\section{Resistive drift wave instability}

\subsection{Premises and conventions}

A plasma of electrons (charge $-e$, mass $m_e$) and singly charged ions (charge $e$, mass $M$) fills a slab in a uniform field $\mathbf B=B\hat{\mathbf z}$, $B>0$. SI units are used. The equilibrium density is $n_0(x)\propto e^{-x/L_n}$ with $L_n>0$. The equilibrium has no electric field, the ions are at rest, and the electrons have no mean velocity along $z$. The premises are:
\begin{enumerate}
\item The perturbation is electrostatic, $\mathbf E=-\nabla\phi$, and quasi-neutral, so that both species have the same density perturbation $n_1$.
\item The ions are cold and collisionless, with $|\omega|\ll\Omega_i=eB/M$. Their motion along $z$ is left out, with $k_z^2c_s^2\ll b|\omega|^2$ as the condition, where $c_s=(k_BT_e/M)^{1/2}$ and $b$ is defined below.
\item The electrons are isothermal at temperature $T_e$. Along $z$ they lose momentum at a uniform rate $\nu_e$, with $|\omega|\ll\nu_e$ and $k_z(k_BT_e/m_e)^{1/2}\ll\nu_e$, and their inertia is left out. Across $\mathbf B$ both their inertia and their friction are left out.
\item Amplitudes are small, and $\phi$ and $n_1/n_0$ vary as $\exp[i(k_xx+k_yy+k_zz-\omega t)]$ with $k_y>0$, $k_z\neq0$ and $|k_x|/L_n\ll k_\perp^2=k_x^2+k_y^2$.
\end{enumerate}
With this sign of the exponent, $\gamma=\mathrm{Im}\,\omega>0$ means growth. Define
\begin{equation}
N=\frac{n_1}{n_0},\qquad \Phi=\frac{e\phi}{k_BT_e},\qquad
\rho_s=\frac{c_s}{\Omega_i}=\frac{(Mk_BT_e)^{1/2}}{eB},\qquad b=k_\perp^2\rho_s^2,
\label{eq:defs}
\end{equation}
\begin{equation}
\omega_*=\frac{k_yk_BT_e}{eBL_n},\qquad \alpha=\frac{k_z^2k_BT_e}{m_e\nu_e}.
\label{eq:rates}
\end{equation}

\subsection{Ion response}

The linearised ion momentum equation across the field is $-i\omega M\mathbf v=e(\mathbf E+\mathbf v\times\mathbf B)$. Its two components form a linear system for $v_x$ and $v_y$, with the solution
\begin{equation}
v_x=\frac{\Omega_i(\Omega_iE_y-i\omega E_x)}{B(\Omega_i^2-\omega^2)},\qquad
v_y=\frac{\Omega_i(-\Omega_iE_x-i\omega E_y)}{B(\Omega_i^2-\omega^2)} .
\label{eq:ionv}
\end{equation}
To first order in $\omega/\Omega_i$ this becomes
\begin{equation}
\mathbf v_\perp=\frac{\mathbf E\times\mathbf B}{B^2}-\frac{i\omega}{\Omega_iB}\,\mathbf E_\perp .
\label{eq:drifts}
\end{equation}
The first term is the $\mathbf E\times\mathbf B$ drift, the second the polarisation drift.

Insert $\mathbf E=-i\mathbf k\phi$ and $dn_0/dx=-n_0/L_n$ into the divergence of the ion flux:
\begin{equation}
\frac{\nabla\cdot(n_0\mathbf v_\perp)}{n_0}
=\frac{ik_y\phi}{BL_n}-\frac{i\omega\phi}{\Omega_iB}\left(k_\perp^2+\frac{ik_x}{L_n}\right).
\label{eq:iondiv}
\end{equation}
By the fourth premise the last term in the bracket is dropped; for $k_x=0$ it vanishes identically. Since $\phi/(\Omega_iB)=\rho_s^2\Phi$ and $k_y\phi/(BL_n)=\omega_*\Phi$, ion continuity, $-i\omega N+\nabla\cdot(n_0\mathbf v_\perp)/n_0=0$, gives
\begin{equation}
\omega N=(\omega_*-b\,\omega)\Phi .
\label{eq:ion}
\end{equation}

\subsection{Electron response}

Across the field the electron force balance is $0=-en(\mathbf E+\mathbf v\times\mathbf B)-\nabla p_e$, with $p_e=nk_BT_e$. Its cross product with $\mathbf B$ yields the flux
\begin{equation}
n\mathbf v_\perp=n\frac{\mathbf E\times\mathbf B}{B^2}+\frac{\nabla p_e\times\mathbf B}{eB^2}.
\label{eq:elflux}
\end{equation}
The diamagnetic flux, the second term, has zero divergence, because $\nabla\cdot(\nabla p_e\times\mathbf B)=\mathbf B\cdot(\nabla\times\nabla p_e)=0$ for uniform $\mathbf B$. The first term contributes $i\omega_*\Phi$ to the linearised continuity equation, as it does for the ions.

Along the field, the electric force, the pressure force and friction balance:
\begin{equation}
0=en_0\frac{\partial\phi}{\partial z}-k_BT_e\frac{\partial n_1}{\partial z}-m_en_0\nu_ev_z
\quad\Longrightarrow\quad
v_z=\frac{ik_zk_BT_e}{m_e\nu_e}(\Phi-N).
\label{eq:elpar}
\end{equation}
Hence $ik_zv_z=-\alpha(\Phi-N)$, and electron continuity reads
\begin{equation}
-i\omega N+i\omega_*\Phi-\alpha(\Phi-N)=0
\quad\Longrightarrow\quad
N=\frac{\alpha-i\omega_*}{\alpha-i\omega}\,\Phi .
\label{eq:el}
\end{equation}
As $\alpha\to\infty$ at fixed $\omega$ and $\omega_*$, this tends to the linearised Boltzmann relation $N=\Phi$.

\subsection{Dispersion relation and its roots}

Eliminating $N$ between \eqref{eq:ion} and \eqref{eq:el} for $\Phi\neq0$ gives
\begin{equation}
(\omega_*-b\omega)(\alpha-i\omega)=\omega(\alpha-i\omega_*).
\label{eq:elim}
\end{equation}
The products $\omega\omega_*$ cancel. Multiplication of the remainder by $i$ and collection of terms lead to
\begin{equation}
b\,\omega^2+i\alpha\left[(1+b)\omega-\omega_*\right]=0 .
\label{eq:disp}
\end{equation}
To solve this quadratic, set
\begin{equation}
\varepsilon=\frac{b\,\omega_*}{\alpha(1+b)^2},\qquad
p=\left[\frac{1+\sqrt{1+(4\varepsilon)^2}}{2}\right]^{1/2},\qquad q=\frac{2\varepsilon}{p}.
\label{eq:pq}
\end{equation}
Then $p^2-q^2=1$ and $pq=2\varepsilon$, so that $(p-iq)^2=1-4i\varepsilon$. The quadratic formula gives
\begin{equation}
\omega_\pm=\frac{i\alpha(1+b)}{2b}\left[-1\pm(p-iq)\right].
\label{eq:roots}
\end{equation}
The imaginary parts are
\begin{equation}
\mathrm{Im}\,\omega_+=\frac{\alpha(1+b)}{2b}(p-1),\qquad
\mathrm{Im}\,\omega_-=-\frac{\alpha(1+b)}{2b}(p+1).
\label{eq:im}
\end{equation}
Since $\varepsilon>0$ implies $p>1$, the root $\omega_+$ grows and the root $\omega_-$ decays. Within the premises there is therefore no threshold in $\alpha$.

\subsection{Limit of large $\alpha$}

Large $\alpha$ means $\varepsilon\ll1$. Expansion of \eqref{eq:pq} gives $p-1=2\varepsilon^2$ and $q=2\varepsilon$ to leading order. With $\mathrm{Re}\,\omega_+=\alpha(1+b)q/(2b)$ the growing root becomes
\begin{equation}
\boxed{\;\mathrm{Re}\,\omega=\frac{\omega_*}{1+b},\qquad
\gamma=\frac{b\,\omega_*^2}{\alpha(1+b)^3}\;}
\label{eq:result}
\end{equation}
and $\gamma/\mathrm{Re}\,\omega=\varepsilon$. Because $\alpha\propto1/\nu_e$, the growth rate in this limit is proportional to the collision rate.

The source of the growth follows from the phase between density and potential. With $\omega=\omega_*/(1+b)$ in \eqref{eq:el}, to first order in $1/\alpha$,
\begin{equation}
\frac{N}{\Phi}=1-i\delta,\qquad \delta=\frac{b\,\omega_*}{\alpha(1+b)} .
\label{eq:phase}
\end{equation}
The $\mathbf E\times\mathbf B$ velocity along $x$ is $v_{Ex}=-ik_y\phi/B$. Averaged over $y$, the particle flux it carries is
\begin{equation}
\Gamma_x=\frac12\mathrm{Re}\left(n_1v_{Ex}^{\,*}\right)
=\frac{n_0k_yk_BT_e}{2eB}\,\delta\,|\Phi|^2>0 .
\label{eq:flux}
\end{equation}
The wave thus carries plasma down the density gradient. For $\delta=0$ both this flux and the growth vanish.

For $k_x=0$ one has $\omega_*^2=b\,c_s^2/L_n^2$, and \eqref{eq:result} becomes
\begin{equation}
\gamma=\frac{c_s^2}{\alpha L_n^2}\,\frac{b^2}{(1+b)^3}.
\label{eq:gb}
\end{equation}
At fixed $\alpha$ and $L_n$, its derivative with respect to $b$ is proportional to $b(2-b)/(1+b)^4$. The growth rate therefore peaks at $b=2$, provided $\varepsilon\ll1$ holds there.

\subsection{Numerical illustration: a copper-vapour arc column}

Consider a model magnetised arc column of singly ionised copper vapour for the deposition of wiring metal. At the column edge the slab axes $x$, $y$ and $z$ point radially outward, along the azimuth and along the column. The ion mass is 63.55 amu. The following parameters are assumed: $k_BT_e=$ 3 eV, $B=$ 0.3 T, $L_n=$ 3 cm, $\nu_e=$ 10⁷ s$^{-1}$, an azimuthal wavelength of 4 cm, an axial wavelength of 3 m, and $k_x=0$. The remaining premises are taken over for the model.

The definitions \eqref{eq:defs} and \eqref{eq:rates} give $\rho_s=$ 4.69 mm, $b=$ 0.542, $\omega_*=$ 5.24 × 10⁴ s$^{-1}$ and $\alpha=$ 2.31 × 10⁵ s$^{-1}$. Hence $\varepsilon=$ 0.0516, and the large-$\alpha$ result \eqref{eq:result} applies:
\begin{itemize}
\item angular frequency $\mathrm{Re}\,\omega=$ 3.40 × 10⁴ s$^{-1}$, or a frequency of 5.41 kHz;
\item growth rate $\gamma=$ 1750 s$^{-1}$, or an e-folding time of 0.571 ms.
\end{itemize}
The full root \eqref{eq:roots} has the growth rate 1730 s$^{-1}$, so the limiting formula lies 1.3 percent above it.

The growth rate $\gamma$ from the full root and from the large-$\alpha$ formula is plotted against the collision rate $\nu_e$, with $b=$ 0.542, $\omega_*=$ 5.24 × 10⁴ s$^{-1}$ and all other parameters of the column held fixed. The two curves nearly coincide at the column's own $\nu_e$, at the left edge, and separate as $\nu_e$ increases. The limiting formula keeps rising in proportion to $\nu_e$, whereas the full growth rate passes through a maximum and then falls.

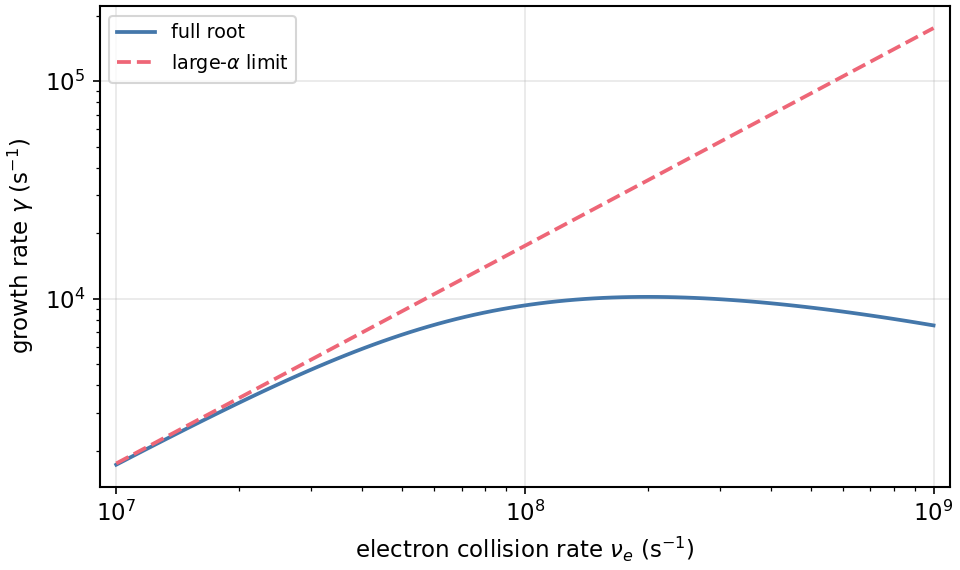

The conditions on the frequencies can be checked with these values. One finds $\mathrm{Re}\,\omega/\Omega_i=$ 0.075, $k_z^2c_s^2/[b(\mathrm{Re}\,\omega)^2]=$ 0.032, $\mathrm{Re}\,\omega/\nu_e=$ 0.0034 and $k_z(k_BT_e/m_e)^{1/2}/\nu_e=$ 0.15, each below one fifth. In this model column the drift wave is unstable, and its amplitude grows by the factor 1.38 in each wave period.